# Mobility limited by remote surface donors

Charged donors on the surface of a barrier scatter the electrons at the interface below. This guide derives the resulting mobility for a distant donor sheet. At each **Predict** prompt, stop and commit to an answer before reading on.

## 1. Premises and conventions

SI units are used, $e>0$, and the electron charge is $-e$. The mobility $\mu$ is the positive ratio of drift speed to electric field.

- **Electrons.** They form a sheet of zero thickness and density $n$, at zero temperature, in one parabolic, isotropic band of mass $m$ with twofold spin degeneracy.
- **Donors.** They carry charge $+e$ each, have sheet density $N$, and lie in a parallel plane at distance $d$. Their positions are independent and uniformly distributed.
- **Electrostatics.** One permittivity $\varepsilon$ fills all space. The electrons screen by linear Thomas–Fermi response.
- **Transport.** Scattering is elastic and treated in the lowest Born approximation. Donors are the sole scatterers, and the response is linear in the field.

Counting states gives $n=2\pi k_F^2/(2\pi)^2$, so

$$k_F=\sqrt{2\pi n},\qquad D=\frac{m}{\pi\hbar^2},$$

where $D$ is the density of states per area, including spin.

## 2. The potential of one donor

Take an in-plane Fourier component of wavevector $q$. A charge sheet of amplitude $\sigma_q$ at $z=0$ obeys

$$\phi_q''-q^2\phi_q=-\frac{\sigma_q}{\varepsilon}\delta(z).$$

The bounded solution is proportional to $e^{-q|z|}$. Its slope jumps by $-2q\phi_q(0)$, which must equal $-\sigma_q/\varepsilon$. Hence

$$\phi_q(z)=\frac{\sigma_q}{2\varepsilon q}e^{-q|z|}.$$

A donor above the origin therefore gives an electron the bare potential energy

$$u_{\rm bare}(q)=-\frac{e^2}{2\varepsilon q}e^{-qd}.$$

**Predict:** when the electrons rearrange, which wavelengths do they screen most strongly?

Under a slowly varying potential energy $u$, the constant density of states gives a density change $\delta n_q=-D\,u(q)$. This adds the energy $e^2\delta n_q/(2\varepsilon q)$. Self-consistency requires

$$u(q)=u_{\rm bare}(q)-\frac{q_{TF}}{q}u(q),\qquad q_{TF}=\frac{e^2D}{2\varepsilon}=\frac{me^2}{2\pi\varepsilon\hbar^2}.$$

Solving for $u$ and using $e^2/(2\varepsilon q_{TF})=1/D$,

$$u(q)=-\frac{e^2e^{-qd}}{2\varepsilon(q+q_{TF})}=-\frac{\pi\hbar^2}{m}\,\frac{e^{-qd}}{1+q/q_{TF}}.$$

The bare potential is divided by $1+q_{TF}/q$, so long wavelengths are screened most.

## 3. Adding the donors

Let the area be $A$, with periodic boundaries. For $\mathbf q=\mathbf k'-\mathbf k\neq0$, the matrix element is

$$M=\frac{u(q)}{A}\sum_j e^{-i\mathbf q\cdot\mathbf R_j}.$$

**Predict:** do the donors add in amplitude or in intensity?

In $|M|^2$, each of the $NA$ diagonal terms contributes one. Each cross term averages to zero, because the two positions are independent and a plane wave with allowed $\mathbf q\ne0$ has zero mean over the area. Thus the intensities add:

$$\langle |M|^2\rangle=\frac{N}{A}|u(q)|^2.$$

Fermi's golden rule gives the transition rate

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\frac NA|u(q)|^2\,\delta(\epsilon_{k'}-\epsilon_k).$$

## 4. From transition rate to mobility

Apply a field $E$ along $x$ and write the distribution as $f_0+f_1$, with $f_1=g(k)\cos\varphi$. The linear Boltzmann equation is

$$-\frac{eE}{\hbar}\frac{\partial f_0}{\partial k_x}=-\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,[f_1(\mathbf k)-f_1(\mathbf k')].$$

For scattering angle $\theta$, the bracket contains $\cos\varphi-\cos(\varphi+\theta)$. The part odd in $\theta$ integrates to zero, since $W$ is even in $\theta$. The right side becomes $-f_1/\tau$, with

$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta).$$

Hence $f_1=eE\tau v_x\,\partial f_0/\partial\epsilon$. At zero temperature $\partial f_0/\partial\epsilon=-\delta(\epsilon-\epsilon_F)$. Since $v_x^2$ averages to $v_F^2/2$ over directions, the drift velocity $v_d$ obeys

$$n v_d=-eE\tau\,\frac{Dv_F^2}{2}=-eE\tau\,\frac nm .$$

The last step uses $v_F=\hbar k_F/m$ and $k_F^2=2\pi n$. Therefore $\mu=e\tau/m$, with $\tau$ taken at the Fermi energy.

Replace the sum by $A\int k'\,dk'\,d\theta/(2\pi)^2$; spin is conserved, so final spins are not summed. With $k'\,dk'=m\,d\epsilon'/\hbar^2$,

$$\frac1\tau=\frac{Nm}{2\pi\hbar^3}\int_0^{2\pi}|u(q)|^2(1-\cos\theta)\,d\theta,\qquad q=2k_F\sin\frac\theta2 .$$

Inserting the screened potential gives

$$\frac1\tau=\frac{\pi\hbar N}{2m}J,\qquad J=\int_0^{2\pi}\frac{(1-\cos\theta)e^{-2qd}}{(1+q/q_{TF})^2}\,d\theta .$$

## 5. The distant-sheet limit

**Predict:** which power of $d$ will the integral produce? The exponential restricts $\theta$, and $1-\cos\theta$ starts at order $\theta^2$.

Set $a=k_Fd$, $b=q_{TF}d$ and $s=2qd=4a\sin(\theta/2)$. The two halves of the angular range contribute equally. In each, $1-\cos\theta=s^2/(8a^2)$, and on the first half

$$d\theta=\frac{ds}{2a\sqrt{1-s^2/(16a^2)}}.$$

Consequently

$$J=\frac{F(a,b)}{4a^3},\qquad F=\frac12\int_0^{4a}\frac{s^2e^{-s}\,ds}{\sqrt{1-s^2/(16a^2)}\,(1+s/2b)^2}.$$

Now let $a$ and $b$ both tend to infinity. For $s\le2a$, the integrand is bounded by $2s^2e^{-s}/\sqrt3$, so dominated convergence applies. The part with $s>2a$ is at most a constant times $a^3e^{-2a}$, since the square-root singularity is integrable; it vanishes. Thus

$$F\to\frac12\int_0^\infty s^2e^{-s}\,ds=1 .$$

The limiting rate is $1/\tau=\pi\hbar N/[8m(k_Fd)^3]$, and $\mu=e\tau/m$ yields

$$\boxed{\mu_\infty=\frac{8e(k_Fd)^3}{\pi\hbar N}=\frac{8e(2\pi n)^{3/2}d^3}{\pi\hbar N}}$$

The cube has two sources: one power of $1/(k_Fd)$ from the width of the angular range, and two from the factor $\theta^2$.

**Predict:** why are $m$ and $\varepsilon$ absent?

At strong screening, $u$ tends to $-e^{-qd}/D$, which contains no $\varepsilon$. Its square varies as $m^{-2}$, and the final-state factor supplies $m$, so $\tau\propto m$. Division by $m$ in $\mu=e\tau/m$ removes the mass.

At fixed $N$, the law scales as $n^{3/2}d^3/N$. If $N=n$ is maintained instead, it scales as $n^{1/2}d^3$.

## 6. How large must the distance be?

**Predict:** is $b$ a few times larger than one sufficient?

Let $a\to\infty$ first and keep $b$ finite. For $y\ge0$, Taylor's theorem gives

$$0\le(1+y)^{-2}-1+2y\le3y^2.$$

With $y=s/(2b)$, integration against $s^2e^{-s}/2$ gives

$$0\le F(\infty,b)-1+\frac3b\le\frac9{b^2}.$$

The first screening correction is therefore $3/b$, so the limit requires $q_{TF}d\gg3$. At finite distance, the premises give

$$\mu=\frac{\mu_\infty}{F(k_Fd,q_{TF}d)}.$$

## 7. Numerical illustration: a model InAlN/GaN structure

The barrier is 10 nm thick and the gas density is 2 × 10¹³ cm⁻². Donors lie on the barrier surface and electrons at the interface, so $d$ is the barrier thickness. The donor density is assumed to be 2 × 10¹³ cm⁻², and the electron mass is assumed to be 0.2 free-electron masses.

For the permittivity, use the compiled static dielectric constant of GaN along the c axis, 10.4 at 300 K (Ioffe Institute). The model assigns this value to all space, in every direction, and at zero temperature.

**Predict:** will the limiting law give a mobility below or above the finite-distance integral?

| Quantity | Value |
|---|---:|
| $k_F$ | 1.12 nm⁻¹ |
| $q_{TF}$ | 0.727 nm⁻¹ |
| $k_Fd$ | 11.2 |
| $q_{TF}d$ | 7.27 |
| First screening correction, $3/(q_{TF}d)$ | 0.413 |
| $F(k_Fd,q_{TF}d)$ | 0.707 |
| Limiting mobility $\mu_\infty$ | 2.72 × 10⁵ cm²/(V s) |
| Finite-distance mobility $\mu_\infty/F$ | 3.85 × 10⁵ cm²/(V s) |

Since $F<1$, the limiting law lies below the finite-distance result. Replacing $1+q/q_{TF}$ by one makes the scattering potential too strong. For this model structure, the donor-limited mobility is 3.85 × 10⁵ cm²/(V s), which is 1.41 times the limiting value.

How distant must the donors be before the limiting law becomes accurate? The plot shows $F=\mu_\infty/\mu$ against $d$, with $n$ fixed at 2 × 10¹³ cm⁻², the mass at 0.2 free-electron masses and the relative permittivity at 10.4; the ratio does not depend on $N$. The full integral rises only slowly towards one, while the first-order estimate falls well below it for thin barriers and joins it at large distance.

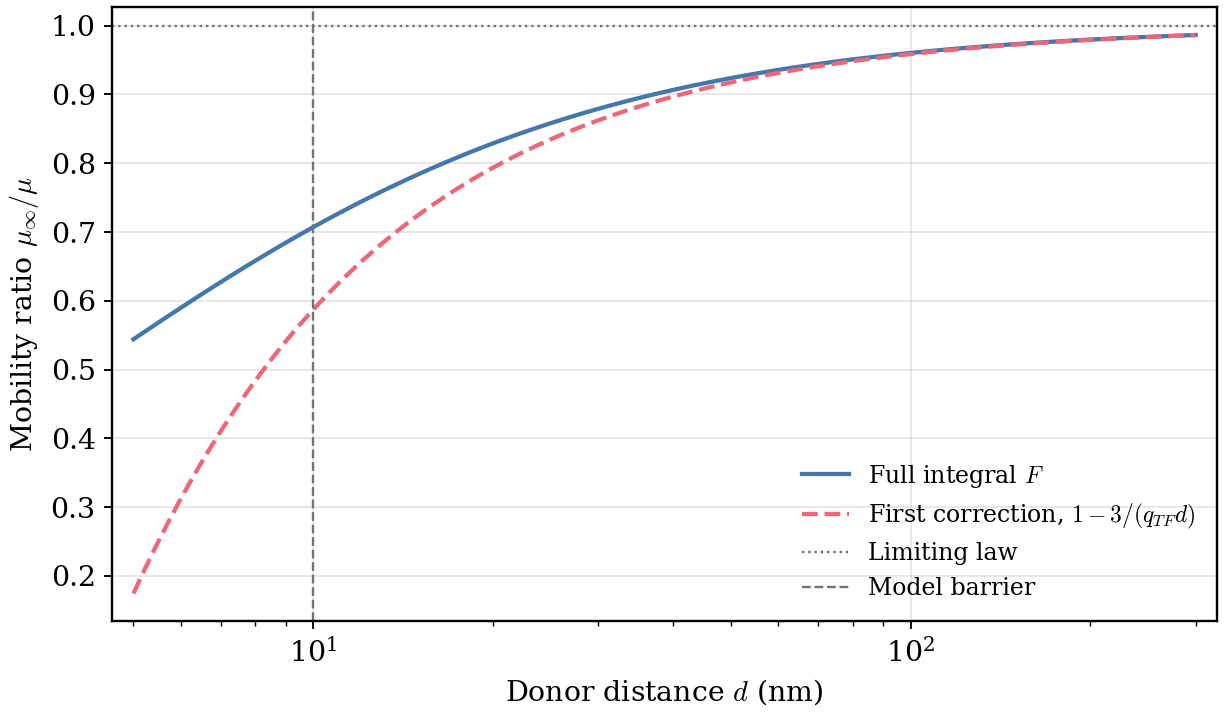

